# Clustered yield with repairable and chip-kill faults sharing one gamma density

A memory chip with spare elements can fail in two ways: it can collect more repairable faults than it has spares, or it can collect a fault that no spare removes. When both kinds of fault scale with one defect level that varies from chip to chip, the two ways of failing are statistically dependent. This section derives the yield for a gamma-distributed defect level, its limit for unlimited spares, and the amount by which it exceeds the product of the two separate yields.

## 1. Premises and conventions

Let $N$ be the number of repairable faults on a chip, $M$ the number of chip-kill faults, and $R\ge 0$ the integer number of spares. The yield $Y_R$ is the probability that a chip drawn at random works after repair. Four premises define the model.

**P1 (repair rule).** Each repairable fault uses up one spare, any spare can serve for any repairable fault, and no spare serves for two. A fault located in a spare counts as a repairable fault and uses up that spare. Every fault is detected, and every repair for which a spare is left succeeds. A chip-kill fault cannot be repaired. The chip therefore works when $N\le R$ and $M=0$, and it fails otherwise.

**P2 (conditional Poisson counts).** Each chip has a defect level $X$, a positive dimensionless random variable that takes one value for the whole chip. Given $X=x$, the counts $N$ and $M$ are independent Poisson variables with means $Lx$ and $Kx$. The constants satisfy $L>0$ and $K\ge 0$.

**P3 (gamma density).** Over the population of chips, $X$ has the density

$$
f(x)=\frac{a^{a}}{\Gamma(a)}\,x^{a-1}e^{-ax},\qquad x>0,\quad a>0. \tag{1}
$$

The shape $a$ need not be an integer. The rate in the exponent is set equal to the shape, which gives $X$ unit mean, as shown in Section 2.

**P4 (fixed means).** The parameters $L$, $K$ and $a$ are held fixed when $R$ is varied, so added spares bring no added faults. This premise enters when yields for different $R$ are compared.

The symbol $\mathrm{E}$ denotes the average over the population of chips. The convention $0^0=1$ keeps the case $K=0$ inside the formulas.

## 2. One integral for all averages

The averages needed below are of a power of $X$ times an exponential of $X$. For $s>0$ and $b>0$, the substitution $w=bx$ in Euler's integral for the gamma function gives

$$
\int_0^\infty x^{s-1}e^{-bx}\,dx=\frac{1}{b^{s}}\int_0^\infty w^{s-1}e^{-w}\,dw=\frac{\Gamma(s)}{b^{s}}. \tag{2}
$$

Take an integer $n\ge0$ and a real $u\ge 0$. Multiplying (1) by $x^ne^{-ux}$ produces the integrand of (2) with $s=a+n$ and $b=a+u$, so that

$$
\mathrm{E}\!\left[X^ne^{-uX}\right]=\frac{a^a}{\Gamma(a)}\,\frac{\Gamma(a+n)}{(a+u)^{a+n}}
=\frac{\Gamma(a+n)}{\Gamma(a)\,a^{n}}\left(1+\frac{u}{a}\right)^{-a-n}. \tag{3}
$$

The second form follows on writing $a+u=a(1+u/a)$ and cancelling $a^a$.

With $u=0$ and $n=0$, equation (3) shows that $f$ is normalised. With $u=0$ and $n=1,2$, and with $\Gamma(s+1)=s\,\Gamma(s)$, it gives

$$
\mathrm{E}[X]=1,\qquad \mathrm{E}[X^2]=1+\frac1a,\qquad \operatorname{Var}X=\frac1a. \tag{4}
$$

The shape thus sets the spread of the defect level while leaving its mean unchanged. In what follows, stronger clustering means smaller $a$.

## 3. The yield

### Fixed defect level

By P2, the joint probability of the two counts at a given defect level is the product of two Poisson probabilities:

$$
P(N=j,\,M=m\mid x)=e^{-Lx}\frac{(Lx)^j}{j!}\;e^{-Kx}\frac{(Kx)^m}{m!}. \tag{5}
$$

By P1, the event that the chip works is the union of the disjoint events $\{N=j,\,M=0\}$ for $j=0,\dots,R$. Their probabilities add, and the yield of chips with defect level $x$ is

$$
y_R(x)=e^{-Kx}\sum_{j=0}^{R}e^{-Lx}\frac{(Lx)^j}{j!}. \tag{6}
$$

The first factor is the probability of having no chip-kill fault, and the sum is the probability that the spares suffice. Both contain the same $x$, so the average over chips has to be taken of their product.

### Average over the defect level

The law of total probability gives the unconditional joint distribution as the integral of (5) against $f(x)$. Collecting the powers of $x$ and the exponentials,

$$
P(N=j,\,M=m)=\frac{L^jK^m}{j!\,m!}\,\mathrm{E}\!\left[X^{j+m}e^{-(L+K)X}\right].
$$

Equation (3) with $n=j+m$ and $u=L+K$ evaluates the average. The factor $a^{-j-m}$ is shared out between $L^j$ and $K^m$:

$$
P(N=j,\,M=m)=\frac{\Gamma(a+j+m)}{j!\,m!\,\Gamma(a)}\left(\frac La\right)^{j}\left(\frac Ka\right)^{m}\left(1+\frac{L+K}{a}\right)^{-a-j-m}. \tag{7}
$$

The yield is $Y_R=\int_0^\infty y_R(x)f(x)\,dx$. The sum in (6) is finite and can be integrated term by term, and each term is (7) with $m=0$. Hence

$$
\boxed{\,Y_R=\sum_{j=0}^{R}\frac{\Gamma(a+j)}{j!\,\Gamma(a)}\left(\frac La\right)^{j}\left(1+\frac{L+K}{a}\right)^{-a-j}\,} \tag{8}
$$

This result holds under P1 to P3 for every $a>0$, $L>0$, $K\ge0$ and integer $R\ge0$. The chip-kill mean stands together with $L$ in the last factor of each term, because the two exponentials of (6) merge before the average is taken.

### A recurrence for the terms

Define

$$
p=\frac{L}{a+L+K},\qquad c_j=\frac{\Gamma(a+j)}{j!\,\Gamma(a)}. \tag{9}
$$

Since $a>0$ and $L>0$, the parameter $p$ lies strictly between 0 and 1. The coefficients obey $c_0=1$ and $(j+1)\,c_{j+1}=(a+j)\,c_j$, again by $\Gamma(s+1)=s\,\Gamma(s)$.

Call the $j$th term of (8) $t_j$; it is the probability that a chip has $j$ repairable faults and no chip-kill fault. Because $L/a$ divided by $1+(L+K)/a$ equals $p$, the terms are $t_j=t_0\,c_j\,p^j$, and

$$
t_0=\left(1+\frac{L+K}{a}\right)^{-a},\qquad t_{j+1}=p\,\frac{a+j}{j+1}\,t_j. \tag{10}
$$

The yield can therefore be built up term by term without evaluating a gamma function. Without spares, $Y_0=t_0$ depends on the two means through their sum, in agreement with P1, by which any fault is then fatal. Under P4, $t_R=Y_R-Y_{R-1}$ is the yield gained by adding the $R$th spare.

## 4. The separate counts and their covariance

Summing (5) over all $m$ removes the chip-kill factor, since Poisson probabilities add up to 1. Averaging what remains by (3), with $n=j$ and $u=L$, gives

$$
P(N=j)=c_j\,(1-p_0)^a\,p_0^{\,j},\qquad p_0=\frac{L}{a+L}. \tag{11}
$$

This is the negative binomial distribution of shape $a$ and mean $L$. In the same way, (3) with $n=0$ and $u=K$ gives the probability that a chip has no chip-kill fault:

$$
P(M=0)=\mathrm{E}\!\left[e^{-KX}\right]=\left(1+\frac Ka\right)^{-a}. \tag{12}
$$

The moments follow by averaging first at fixed $x$ and then over $x$. A Poisson variable of mean $Lx$ has $\mathrm{E}[N\mid x]=Lx$ and $\mathrm{E}[N(N-1)\mid x]=L^2x^2$. Conditional independence gives $\mathrm{E}[NM\mid x]=LKx^2$. By (4), $\mathrm{E}[N]=L$ and $\mathrm{E}[M]=K$, which identifies $L$ and $K$ as the mean numbers of faults per chip. Also by (4), $\mathrm{E}[N(N-1)]=L^2(1+1/a)$ and $\mathrm{E}[NM]=LK(1+1/a)$. Subtracting the products of the means leaves

$$
\operatorname{Var}N=L+\frac{L^2}{a},\qquad \operatorname{Cov}(N,M)=\frac{LK}{a}. \tag{13}
$$

For $K>0$ the covariance is positive. The two counts, independent at each fixed defect level, are thus dependent over the population of chips.

## 5. Factorisation and the limit of unlimited spares

From (9), $1-p=(a+K)/(a+L+K)$. The first term in (10) can then be split as

$$
t_0=\left(\frac{a}{a+K}\right)^{a}\left(\frac{a+K}{a+L+K}\right)^{a}=\left(1+\frac Ka\right)^{-a}(1-p)^a .
$$

Inserting this into $t_j=t_0c_jp^j$ and summing turns (8) into

$$
Y_R=\left(1+\frac Ka\right)^{-a}S_R(p),\qquad S_R(p)=(1-p)^a\sum_{j=0}^{R}c_j\,p^j. \tag{14}
$$

The $j$th derivative of $(1-p)^{-a}$ at $p=0$ is $a(a+1)\cdots(a+j-1)=j!\,c_j$. The $c_j$ are therefore the coefficients of the binomial series

$$
\sum_{j=0}^{\infty}c_j\,p^j=(1-p)^{-a},\qquad |p|<1. \tag{15}
$$

The condition on $p$ is met, so $S_R(p)\to1$ as $R\to\infty$. Under P4 the limit of the yield is

$$
\boxed{\,Y_\infty=\lim_{R\to\infty}Y_R=\left(1+\frac Ka\right)^{-a}\,} \tag{16}
$$

Every $t_j$ is positive, so $Y_R$ increases strictly with $R$ and stays below $Y_\infty$ for each finite $R$. The limit is a ceiling on what repair can achieve. It does not contain $L$, and it coincides with the probability (12) of having no chip-kill fault.

### Meaning of the second factor

Since $Y_R=P(N\le R,\,M=0)$ and $Y_\infty=P(M=0)$, the ratio $S_R(p)$ is the conditional probability $P(N\le R\mid M=0)$. Its form follows from the defect level of the chips that escape chip-kill faults. By Bayes' theorem, their density is

$$
f(x\mid M=0)=\frac{e^{-Kx}f(x)}{Y_\infty}=\frac{(a+K)^a}{\Gamma(a)}\,x^{a-1}e^{-(a+K)x}. \tag{17}
$$

This is a gamma density with the same shape $a$ and the rate $a+K$, and by (2) its mean is $a/(a+K)$. At fixed $x$, the condition $M=0$ does not alter the distribution of $N$, by P2. Among these chips, $N$ is therefore Poisson with a mean equal to a unit-mean gamma variable of shape $a$ times

$$
L'=\frac{aL}{a+K}=\frac{L}{1+K/a}. \tag{18}
$$

Equation (11) applies to them with $L'$ in place of $L$. Its parameter becomes $L'/(a+L')=L/(a+L+K)=p$, and the sum of its probabilities up to $j=R$ is $S_R(p)$, which reproduces (14). For $K>0$, selecting the chips without a chip-kill fault lowers the mean number of repairable faults from $L$ to $L'$.

## 6. Comparison with the product of the separate yields

Consider a second model in which the two fault classes are scaled by two independent variables, each with the density (1). Each count has the same distribution as before, but $N$ and $M$ are now independent. The yield of this model is the product of (12) and the sum of (11) up to $j=R$:

$$
Y_R^{\mathrm{ind}}=P(M=0)\,P(N\le R)=Y_\infty\,S_R(p_0). \tag{19}
$$

Equations (14) and (19) differ in the argument of $S_R$, so the comparison requires the dependence of $S_R$ on $p$. Differentiating the product in (14) and taking out $(1-p)^{a-1}$ gives

$$
\frac{dS_R}{dp}=(1-p)^{a-1}\left[(1-p)\sum_{j=1}^{R}j\,c_j\,p^{j-1}-a\sum_{j=0}^{R}c_j\,p^j\right].
$$

Multiply out the factor $1-p$ inside the bracket. Shift the index by one in the part that comes from 1, and join the part that comes from $-p$ to the last sum. The bracket becomes

$$
\sum_{j=0}^{R-1}(j+1)\,c_{j+1}\,p^j-\sum_{j=0}^{R}(a+j)\,c_j\,p^j .
$$

By the recurrence for $c_j$, the terms cancel in pairs, and what remains is $-(a+R)\,c_R\,p^R$. In terms of the beta function $B(R+1,a)=R!\,\Gamma(a)/\Gamma(a+R+1)$, the coefficient is $(a+R)\,c_R=1/B(R+1,a)$. Thus

$$
\frac{dS_R}{dp}=-\frac{p^R(1-p)^{a-1}}{B(R+1,a)}. \tag{20}
$$

Integration from $p=0$, where $S_R=1$, gives

$$
S_R(p)=1-\frac{1}{B(R+1,a)}\int_0^{p}v^R(1-v)^{a-1}\,dv. \tag{21}
$$

The subtracted term is the regularised incomplete beta function $I_p(R+1,a)$, so the yield has the compact form $Y_R=Y_\infty\,[1-I_p(R+1,a)]$.

For $K>0$, the definitions (9) and (11) give $p<p_0$. Subtracting (19) from (14) and using (21) for both,

$$
Y_R-Y_R^{\mathrm{ind}}=\frac{Y_\infty}{B(R+1,a)}\int_{p}^{p_0}v^R(1-v)^{a-1}\,dv>0. \tag{22}
$$

The inequality holds because the integrand is positive. Under P1 to P3, multiplying the two separate yields therefore underestimates the yield for every finite $R$ and every $K>0$. The difference vanishes for $K=0$, where $p=p_0$, and it tends to zero as $R\to\infty$, where both values of $S_R$ tend to 1.

The probability of failure is $P(N>R)+P(M\ge1)$ minus the probability that both events occur. The first two terms are the same in the two models. The gain (22) therefore equals the increase in the probability that the two causes of failure fall on the same chip.

## 7. Approach to the ceiling

The yield lost for lack of spares is

$$
D_R=Y_\infty-Y_R=\sum_{j=R+1}^{\infty}t_j ,
$$

the probability that a chip has no chip-kill fault but more than $R$ repairable faults. By (10), successive terms stand in the ratio

$$
\rho_j=\frac{t_{j+1}}{t_j}=p\left(1+\frac{a-1}{j+1}\right). \tag{23}
$$

The term $t_R$ exceeds $t_{R-1}$ when $p\,(a+R-1)>R$, which rearranges to $R<(a-1)L/(a+K)$. For $a>1$, the gain per spare rises up to this value of $R$ and falls beyond it. For $a\le1$, it falls from the first spare on.

As $j$ grows, $\rho_j$ tends monotonically to $p$, from above if $a>1$ and from below if $a<1$. For all $j\ge R+1$ it therefore lies between $p$ and $\rho_{R+1}$. Take $R$ large enough that $\rho_{R+1}<1$, which is possible because $p<1$. The series for $D_R$ then lies term by term between two convergent geometric series with the first term $t_{R+1}$. For $a\ge1$, summing them gives

$$
\frac{t_{R+1}}{1-p}\le D_R\le\frac{t_{R+1}}{1-\rho_{R+1}}, \tag{24}
$$

and for $a\le1$ both inequalities are reversed. At $a=1$ the bounds coincide and $D_R=Y_\infty\,p^{R+1}$.

The ratio of the two bounds tends to 1 as $R\to\infty$, and $t_{R+2}/t_{R+1}$ tends to $p$. It follows that $D_{R+1}/D_R\to p$. Far into the tail, each added spare recovers the fraction $1-p=(a+K)/(a+L+K)$ of the remaining shortfall.

## 8. Two limiting cases

### Vanishing clustering

Let $a\to\infty$ at fixed $L$, $K$ and $R$, so that the variance in (4) tends to zero. In each term of (8),

$$
\frac{\Gamma(a+j)}{\Gamma(a)\,a^j}=\prod_{i=0}^{j-1}\left(1+\frac ia\right)\to1,\qquad
\left(1+\frac{L+K}{a}\right)^{-a-j}\to e^{-(L+K)}.
$$

The sum has a fixed number of terms, so the limit can be taken inside it. The result is the Poisson yield

$$
Y_R^{\mathrm{P}}=e^{-K}\sum_{j=0}^{R}e^{-L}\frac{L^j}{j!}, \tag{25}
$$

which is (6) at $x=1$. Its ceiling is $e^{-K}$.

For $u>0$, the inequality $\ln(1+u/a)<u/a$ implies $(1+u/a)^{-a}>e^{-u}$. Taking $u=L+K$ shows that clustering raises the yield of a chip without spares. Taking $u=K>0$ shows that it raises the ceiling. The inequality does not extend to every intermediate $R$: Section 9 gives a case in which it is reversed.

### Many faults and many spares

Let $L\to\infty$ and $R\to\infty$ with $R/L\to r>0$, at fixed $a$ and $K$. Given $x$, the ratio $N/L$ has mean $x$ and variance $x/L$. For $x\ne r$, the distance between $R/L$ and $x$ eventually exceeds $|r-x|/2$. By Chebyshev's inequality, the probability that $N/L$ departs from $x$ by that much is at most $4x/[L(r-x)^2]$, which tends to zero. Hence $P(N\le R\mid x)$ tends to 1 for $x<r$ and to 0 for $x>r$.

The integrand $y_R(x)f(x)$ is bounded by the integrable function $f(x)$, so the dominated convergence theorem allows the limit to be taken under the integral. With the substitution $w=(a+K)x$,

$$
Y_R\to\int_0^{r}e^{-Kx}f(x)\,dx=Y_\infty\,\frac{\gamma\big(a,(a+K)\,r\big)}{\Gamma(a)}, \tag{26}
$$

where $\gamma(a,z)=\int_0^z w^{a-1}e^{-w}\,dw$ is the lower incomplete gamma function.

In this limit, the spares suffice for the chips whose defect level is below $r$. The same argument applied at $x=1$ shows that the Poisson yield reaches its ceiling for any $r>1$. With a finite shape $a$, the yield (26) stays below its ceiling for every finite $r$, because the density (17) has positive weight above $r$.

## 9. Numerical illustration: a pilot-line resistive memory

Take a model resistive memory on a pilot line, with a mean of $L$ = 20 repairable faults per chip and $R$ = 32 spares. In the model, a repairable fault disables one row of cells and uses up one spare row, and a chip-kill fault disables circuitry shared by all rows. The chip-kill mean $K$ = 0.5 and the shape $a$ = 2 are assumed parameters, so the results below are those of the model.

By (13), the number of repairable faults has a standard deviation of 14.8, against $\sqrt L$ = 4.47 without clustering. The covariance of the two counts is 5. Equations (9), (16) and (18) give $p$ = 0.8889, a ceiling $Y_\infty$ = 0.640 and a conditional mean $L'$ = 16.

For $a=2$, the integral in (21) is elementary. Here $1/B(R+1,2)=(R+1)(R+2)$, and the integral of $v^R(1-v)$ is $p^{R+1}/(R+1)-p^{R+2}/(R+2)$. Therefore

$$
S_R(p)=1-p^{R+1}\big[1+(R+1)(1-p)\big]\qquad(a=2). \tag{27}
$$

With 32 spares this gives $S_R(p)$ = 0.9043. Multiplication by the ceiling gives the yield

**$Y_R$ = 0.5787,**

and direct summation of (8) gives the same value.

The loss divides into two disjoint parts. A fraction 0.360 of all chips has a chip-kill fault, and a further fraction $D_R$ = 0.0613 has none but runs out of spares. The latter lies between the bounds 0.0496 and 0.0648 from (24).

The product of the separate yields, equation (19), has $p_0$ = 0.9091 and gives $Y_R^{\mathrm{ind}}$ = 0.5298. It falls short of $Y_R$ by 4.9 percentage points. The overlap behind (22) can be read from the chips that run out of spares, which make up the fraction $1-S_R(p_0)$ = 0.172 of the population. Among them, the share that also has a chip-kill fault is $1-D_R/[1-S_R(p_0)]$ = 0.644, which is larger than the share 0.360 among all chips.

The table compares the three models as the number of spares is varied under P4.

| Spares $R$ | Shared gamma variable, (8) | Independent gamma variables, (19) | Poisson, (25) |
|---|---|---|---|
| 0 | 0.00790 | 0.00529 | 1.25 × 10⁻⁹ |
| 16 | 0.390 | 0.318 | 0.134 |
| 24 | 0.513 | 0.447 | 0.511 |
| 32 | 0.579 | 0.530 | 0.604 |
| 48 | 0.627 | 0.607 | 0.607 |
| 64 | 0.638 | 0.631 | 0.607 |
| unlimited | 0.640 | 0.640 | 0.607 |

In the first and last rows, the clustered yield (8) exceeds the Poisson yield, as proved in Section 8. With 32 spares the order is reversed. The Poisson model has then reached the fraction 0.995 of its ceiling and the clustered model the fraction 0.904, and this difference outweighs the higher ceiling of the clustered model.

The reversal of order can be followed by plotting the three yields against $R$ at $L$ = 20, $K$ = 0.5 and $a$ = 2, with smooth curves drawn through the values at integer $R$. The Poisson yield rises steeply near $R=L$ and levels off at $e^{-K}$ = 0.607, so it crosses the clustered yield (8) twice and exceeds it only over an intermediate range, which includes the 32 spares of the example. The product of the separate yields stays below (8) throughout, as (22) requires, and both approach the ceiling $Y_\infty$ = 0.640 slowly.

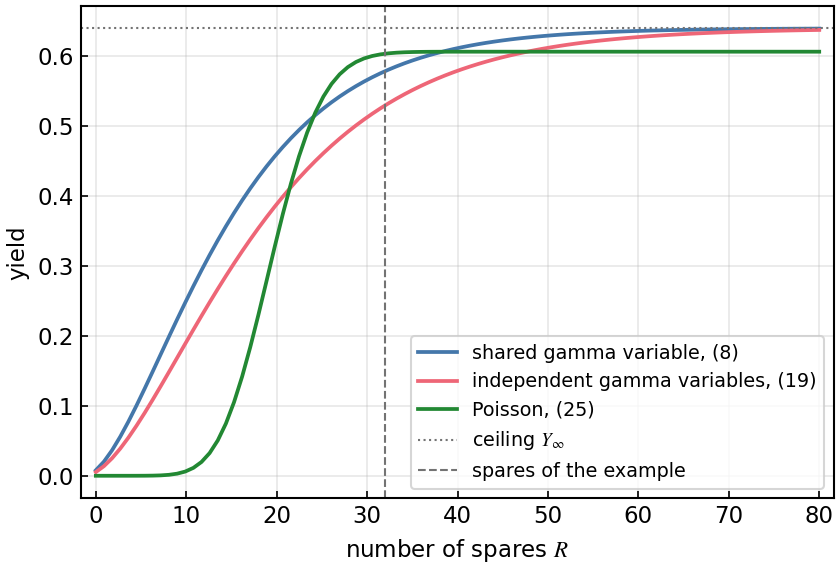

Suppose the design must reach the fraction 0.99 of its ceiling. The smallest number of spares that does so is 55 by (14) and (27). The Poisson formula (25) would call for 31 spares, which is too few for the clustered population. The product formula (19) would call for 69, which is more than is needed.

Finally, let the array grow with $K$ and $a$ fixed and with the ratio of spares to mean repairable faults held at $r$ = 1.60. By (26) the yield tends to 0.581, below the ceiling of 0.640. The remaining loss of 0.0586 consists of the chips that have no chip-kill fault but a defect level above $r$.